# Carrier-limited quantum efficiency of photon-assisted etching

Light of wavelength 355 nm enters p-type silicon whose surface is exposed to chlorine. Each absorbed photon creates one electron-hole pair. The electron is the minority carrier, and in the model treated here the etching reaction consumes electrons at the surface. The quantity sought is

$$\eta=\frac{\text{photoelectrons taken by the etching reaction}}{\text{photons absorbed}} .$$

The claim to be derived is

$$\boxed{\;\eta=\frac{\alpha L}{1+\alpha L}\;\frac{S}{S+D/L}\;}$$

with absorption coefficient $\alpha$, electron diffusivity $D$, electron diffusion length $L=\sqrt{D\tau}$, bulk lifetime $\tau$ and reactive surface velocity $S$.

At each **Predict** line, stop and write down your answer before reading on.

## The model and its conventions

The surface is the plane $x=0$, and the silicon fills $x>0$ without a back face. The premises are these.

- **Flat bands.** No electric field acts on the electrons, so they move by diffusion.
- **Uniform, constant coefficients.** $\alpha$, $D$, $\tau$ and $S$ are positive and do not depend on depth, time or electron density.
- **Local start.** An electron begins to diffuse at the depth where its photon was absorbed.
- **One surface sink.** The light-induced electron density $n(x)$ feeds a reaction flux $S\,n(0)$ per unit area. No other process removes photoelectrons at the surface.
- **Counting.** $\Phi$ is the photon flux that has passed the surface. Reflected photons are not part of it.

The photon energy is $hc/\lambda$ = 3.49 eV. It exceeds the compiled fundamental gap of silicon, 1.12 eV at 300 K (Wing 2021), so energy conservation permits one pair per photon.

**Predict.** What is the photon flux at depth $x$, and how many pairs are created there per unit volume and time?

The flux falls as $\Phi e^{-\alpha x}$. Its loss per unit depth is the generation rate

$$g(x)=\alpha\Phi e^{-\alpha x},\qquad \int_0^\infty g\,dx=\Phi .$$

The integral confirms that every photon entering the half-space is absorbed.

## First derivation: solve for the electron density

### Set up the balance

Fick's law gives the electron flux in the $+x$ direction as $-D\,n'(x)$. In steady light, diffusion, recombination and generation balance at every depth:

$$D\,n''-\frac{n}{\tau}+\alpha\Phi e^{-\alpha x}=0 .$$

Since $\tau=L^2/D$, this becomes

$$D\left(n''-\frac{n}{L^2}\right)=-\alpha\Phi e^{-\alpha x}. \tag{1}$$

**Predict.** Electrons flow towards the surface to be consumed. Is $n'(0)$ positive or negative?

It is positive. The flux towards the surface is directed along $-x$ and equals $+D\,n'(0)$. The reaction takes exactly this flux:

$$D\,n'(0)=S\,n(0). \tag{2}$$

The second boundary condition is $n\to0$ as $x\to\infty$, because generation vanishes there and recombination continues.

### Find the two exponentials

Take first $\alpha L\neq1$. The homogeneous equation has solutions $e^{-x/L}$ and $e^{+x/L}$, and the condition at infinity removes the second. The source suggests a particular solution proportional to $e^{-\alpha x}$, so write

$$n(x)=A\,e^{-x/L}+B\,e^{-\alpha x}.$$

**Predict.** Which of the constants is fixed by equation (1) alone?

It is $B$, since the $A$ term cancels on the left of (1). Substitution gives $DB(\alpha^2-1/L^2)=-\alpha\Phi$, hence

$$B=\frac{\alpha\Phi L^2}{D\,(1-\alpha^2L^2)} .$$

Condition (2) then fixes $A$:

$$D\left(-\frac{A}{L}-\alpha B\right)=S(A+B)
\quad\Longrightarrow\quad
A=-B\,\frac{S+D\alpha}{S+D/L}.$$

### Evaluate the density at the surface

Add the constants:

$$n(0)=A+B=B\,\frac{D/L-D\alpha}{S+D/L}
=B\,\frac{D}{L}\,\frac{1-\alpha L}{S+D/L}.$$

**Predict.** The denominator of $B$ contains $1-\alpha^2L^2$. What happens when $B$ is inserted?

The factor $1-\alpha^2L^2=(1-\alpha L)(1+\alpha L)$ loses its first part:

$$n(0)=\frac{\Phi\,\alpha L}{(1+\alpha L)(S+D/L)} .$$

The reaction flux is $S\,n(0)$. Division by $\Phi$ gives

$$\eta=\frac{S\,n(0)}{\Phi}=\frac{\alpha L}{1+\alpha L}\,\frac{S}{S+D/L}.$$

### Close the exceptional case

For $\alpha L=1$ the trial function $e^{-\alpha x}$ solves the homogeneous equation, so it cannot balance the source.

**Predict.** Which trial function replaces it?

Use $Cx\,e^{-x/L}$. Its second derivative is $C(x/L^2-2/L)e^{-x/L}$, so (1) requires $-2DC/L=-\Phi/L$ and $C=\Phi/(2D)$. With $n=(A+Cx)e^{-x/L}$, condition (2) reads

$$-\frac{DA}{L}+\frac{\Phi}{2}=SA
\quad\Longrightarrow\quad
A=\frac{\Phi}{2\,(S+D/L)} .$$

Here $n(0)=A$, so $\eta=\tfrac12\,S/(S+D/L)$. The boxed formula gives the same at $\alpha L=1$ and therefore holds for every positive $\alpha L$.

### Account for the lost electrons

Electrons that do not react must recombine in the bulk. This gives a check of the algebra. For $\alpha L\ne1$,

$$\frac{1}{\Phi}\int_0^\infty\frac{n}{\tau}\,dx
=\frac{D}{L^2\Phi}\left(AL+\frac{B}{\alpha}\right)
=\frac{S/(1+\alpha L)+D/L}{S+D/L}.$$

**Predict.** What should this fraction be if no electron has been lost from the count?

It should be $1-\eta$. Putting $1-\eta$ over the common denominator gives

$$1-\eta=\frac{(1+\alpha L)(S+D/L)-\alpha L\,S}{(1+\alpha L)(S+D/L)}
=\frac{S/(1+\alpha L)+D/L}{S+D/L},$$

which agrees.

## Second derivation: follow one electron

This route sets up no density equation. It asks for the probability that a single electron ends its life in the reaction.

### Replace diffusion by hops

Divide the silicon into layers of thickness $a$, numbered $j=0,1,2,\dots$ from the surface, with depth $x=ja$. An electron hops to each neighbouring layer at rate $k$. In the interior its mean square displacement during time $t$ is $2ka^2t$ in the absence of recombination. Diffusion in one dimension requires $2Dt$, so

$$k=\frac{D}{a^2}.$$

In every layer the electron recombines at rate $1/\tau$. In layer 0 it can also react.

**Predict.** What reaction rate must one electron in layer 0 have, if a density $n$ is to give the flux $Sn$?

Layer 0 holds $na$ electrons per unit area. A rate $S/a$ for each gives the flux $(S/a)(na)=Sn$.

Measure all rates in units of $k$. The recombination rate becomes $\varepsilon$ and the reaction rate becomes $s$:

$$\varepsilon=\frac{1}{k\tau}=\frac{a^2}{L^2},\qquad s=\frac{S/a}{k}=\frac{Sa}{D}.$$

### Condition on the first event

Let $P_j$ be the probability that an electron now in layer $j$ eventually reacts. For $j\ge1$ the next event is a hop up, a hop down or recombination, with relative weights $1$, $1$ and $\varepsilon$. After recombination the chance of reacting is zero, so

$$(2+\varepsilon)P_j=P_{j-1}+P_{j+1}. \tag{3}$$

**Predict.** What form of $P_j$ solves an equation with constant coefficients like this one?

Powers solve it. Inserting $P_j\propto r^j$ gives $r+1/r=2+\varepsilon$. The two roots are reciprocals of each other, and the smaller one is

$$r=1+\frac{\varepsilon}{2}-\sqrt{\varepsilon+\frac{\varepsilon^2}{4}}<1 .$$

A probability cannot exceed 1, so the growing power is excluded and $P_j=P_0\,r^j$.

### Treat the surface layer

From layer 0 there is one hop, into layer 1. The possible events are this hop, recombination and reaction, with weights $1$, $\varepsilon$ and $s$. Therefore

$$(1+\varepsilon+s)P_0=s+P_1=s+rP_0 .$$

**Predict.** Use $r+1/r=2+\varepsilon$ to remove $\varepsilon$ from this equation.

Since $1+\varepsilon-r=1/r-1$,

$$P_0=\frac{s}{s+1/r-1}
=\frac{S}{S+\dfrac{D}{a}\left(\dfrac1r-1\right)} .$$

The other root of the quadratic is $1/r$, so $1/r-1=\varepsilon/2+\sqrt{\varepsilon+\varepsilon^2/4}$.

### Let the layers become thin

Insert $\varepsilon=a^2/L^2$:

$$\frac{D}{a}\left(\frac1r-1\right)
=\frac{Da}{2L^2}+\frac{D}{L}\sqrt{1+\frac{a^2}{4L^2}}
\;\longrightarrow\;\frac{D}{L}\qquad(a\to0).$$

An electron at the surface therefore reacts with probability

$$P(0)=\frac{S}{S+D/L}.$$

This identifies $D/L$ as a velocity of permanent loss into the bulk. It already includes all electrons that wander inwards and come back.

The depth dependence follows from the exact relation $-\ln r=2\,\mathrm{arsinh}\!\left(a/2L\right)$. At fixed $x=ja$,

$$r^{x/a}=\exp\!\left[-\frac{2x}{a}\,\mathrm{arsinh}\frac{a}{2L}\right]\longrightarrow e^{-x/L}.$$

The probability of reaction from depth $x$ is thus

$$P(x)=\frac{S}{S+D/L}\,e^{-x/L}.$$

### Average over the starting depth

**Predict.** What is the probability density for the depth at which an absorbed photon creates its electron?

It is $g(x)/\Phi=\alpha e^{-\alpha x}$. Averaging $P(x)$ over it gives

$$\eta=\frac{S}{S+D/L}\int_0^\infty\alpha e^{-\alpha x}e^{-x/L}\,dx
=\frac{S}{S+D/L}\,\frac{\alpha}{\alpha+1/L}
=\frac{\alpha L}{1+\alpha L}\,\frac{S}{S+D/L}.$$

The two factors now have separate meanings. The first is the probability that the electron reaches the surface at least once before it recombines. The second is the probability that an electron at the surface reacts in the end.

## What each route assumes

Both routes use all the premises of the model section. They differ in what they add.

| | Density route | Single-electron route |
|---|---|---|
| Transport | Fick's law for a continuous density | Memoryless nearest-neighbour hops, then $a\to0$ |
| Recombination | Loss rate $n/\tau$ per volume | Constant chance $dt/\tau$ in each interval $dt$ |
| Surface | Flux condition $Dn'(0)=Sn(0)$ | Reaction rate $S/a$ in the outermost layer |
| Deep silicon | $n\to0$ | $P_j$ stays bounded |
| Light | Steady flux $\Phi$ | Depth distribution $\alpha e^{-\alpha x}$ of absorbed photons |
| Electrons | Rates linear in $n$ | Electrons independent of one another |

**Predict.** Which row decides whether the result can be used for pulsed light?

The row on light does. The single-electron route does not use the time at which a photon arrives. With constant coefficients and flat bands throughout the pulse, the electrons eventually delivered by a pulse number $\eta$ times the photons absorbed from it.

The density route gives the same after one more step. Add $\partial n/\partial t$ to the balance and integrate over time, from darkness before the pulse until all photoelectrons have gone. The added term integrates to zero. What remains is (1) and (2), with $n$ replaced by $\int n\,dt$ and $\Phi$ by the absorbed photons per area.

## A numerical model

Take a model p-type silicon layer with these assumed parameters: $\alpha$ = 10⁶ cm$^{-1}$, $L$ = 5000 nm, $D$ = 10 cm$^2$/s and $S$ = 10⁴ cm/s. All results below belong to this model.

**Predict.** Which factor of $\eta$ is smaller, arrival or reaction?

The product $\alpha L$ is 500, so the arrival factor is 0.998. The loss velocity $D/L$ is 20000 cm/s, so the reaction factor is 0.333. The reaction factor is the smaller one, and the efficiency is

$\eta$ = 0.333.

Let the absorbed irradiance be 0.01 W/cm$^2$. Division by the photon energy gives $\Phi$ = 1.79 × 10¹⁶ cm$^{-2}$ s$^{-1}$. The reaction receives $\eta\Phi$ = 5.95 × 10¹⁵ electrons per cm$^2$ and second.

The constant lifetime can be checked for consistency with weak excitation. For $\alpha L>1$ the constant $B$ is negative, so $n(x)$ stays below $A$ at every depth. Here $A$ = 5.96 × 10¹¹ cm$^{-3}$, which is less than one thousandth of an assumed equilibrium hole density of 10¹⁶ cm$^{-3}$.

Now vary the surface velocity over further assumed values and keep the other parameters.

| $S$ (cm/s) | $\eta$ |
|---|---|
| 1000 | 0.0475 |
| 1 × 10⁴ | 0.333 |
| 1 × 10⁵ | 0.832 |
| 1 × 10⁶ | 0.978 |
| $S\to\infty$ | 0.998 |

### Which parameter matters most?

Logarithmic derivatives compare small relative changes. With the other symbols in the formula held fixed,

$$\frac{\partial\ln\eta}{\partial\ln\alpha}=\frac{1}{1+\alpha L},\qquad
\frac{\partial\ln\eta}{\partial\ln S}=\frac{D/L}{S+D/L}.$$

**Predict.** A longer $L$ at fixed $D$ helps both factors. How is its derivative related to these two?

It is their sum:

$$\frac{\partial\ln\eta}{\partial\ln L}=\frac{1}{1+\alpha L}+\frac{D/L}{S+D/L}.$$

In the model the derivative is 0.00200 for $\alpha$, 0.667 for $S$ and 0.669 for $L$. A small relative increase in absorption therefore gains less than the same relative increase in $S$ or $L$.

Each curve of $\eta$ against $S$ levels off at its own arrival factor $\alpha L/(1+\alpha L)$, and all of them reach half of their plateau at the same velocity, $S=D/L$. The curves differ only in the assumed absorption coefficient, which gives $\alpha L$ = 500 for the model and 5 and 1 for weaker absorption; $L$ = 5000 nm and $D$ = 10 cm$^2$/s are held fixed.

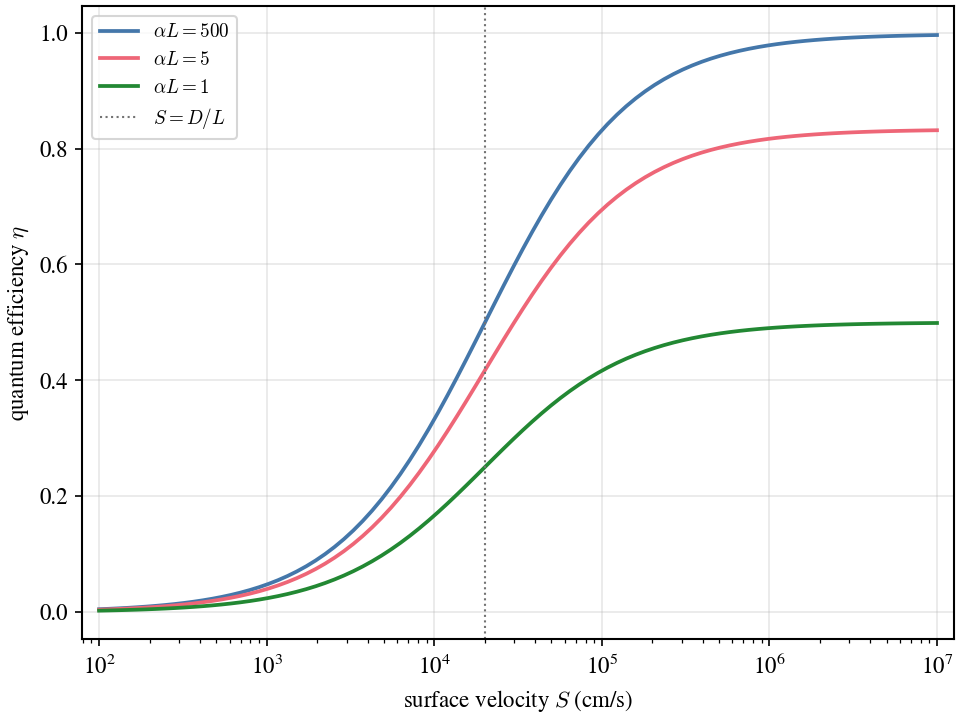

## Two problems to test yourself

**Problem 1.** A second surface process removes electrons with velocity $S_r$ without etching. Find the new efficiency.

*Answer.* The weight $s_r=S_ra/D$ joins the possible events in layer 0, but it does not count as success. The surface equation becomes $(1+\varepsilon+s+s_r)P_0=s+rP_0$, and the limit $a\to0$ gives

$$\eta_r=\frac{\alpha L}{1+\alpha L}\,\frac{S}{S+S_r+D/L}.$$

With an assumed $S_r$ of 10⁴ cm/s, the model efficiency falls from 0.333 to 0.250.

**Problem 2.** Return to $S_r=0$. Which surface velocity gives a required efficiency $\eta^*$?

*Answer.* Write $G=\alpha L/(1+\alpha L)$ and solve $\eta^*(S+D/L)=GS$:

$$S=\frac{D}{L}\,\frac{\eta^*}{G-\eta^*},\qquad 0<\eta^*<G .$$

For $\eta^*$ = 0.8 the model needs $S$ = 8.08 × 10⁴ cm/s. A target at or above $G$ has no finite solution, because $G$ is the fraction of electrons that reach the surface at all.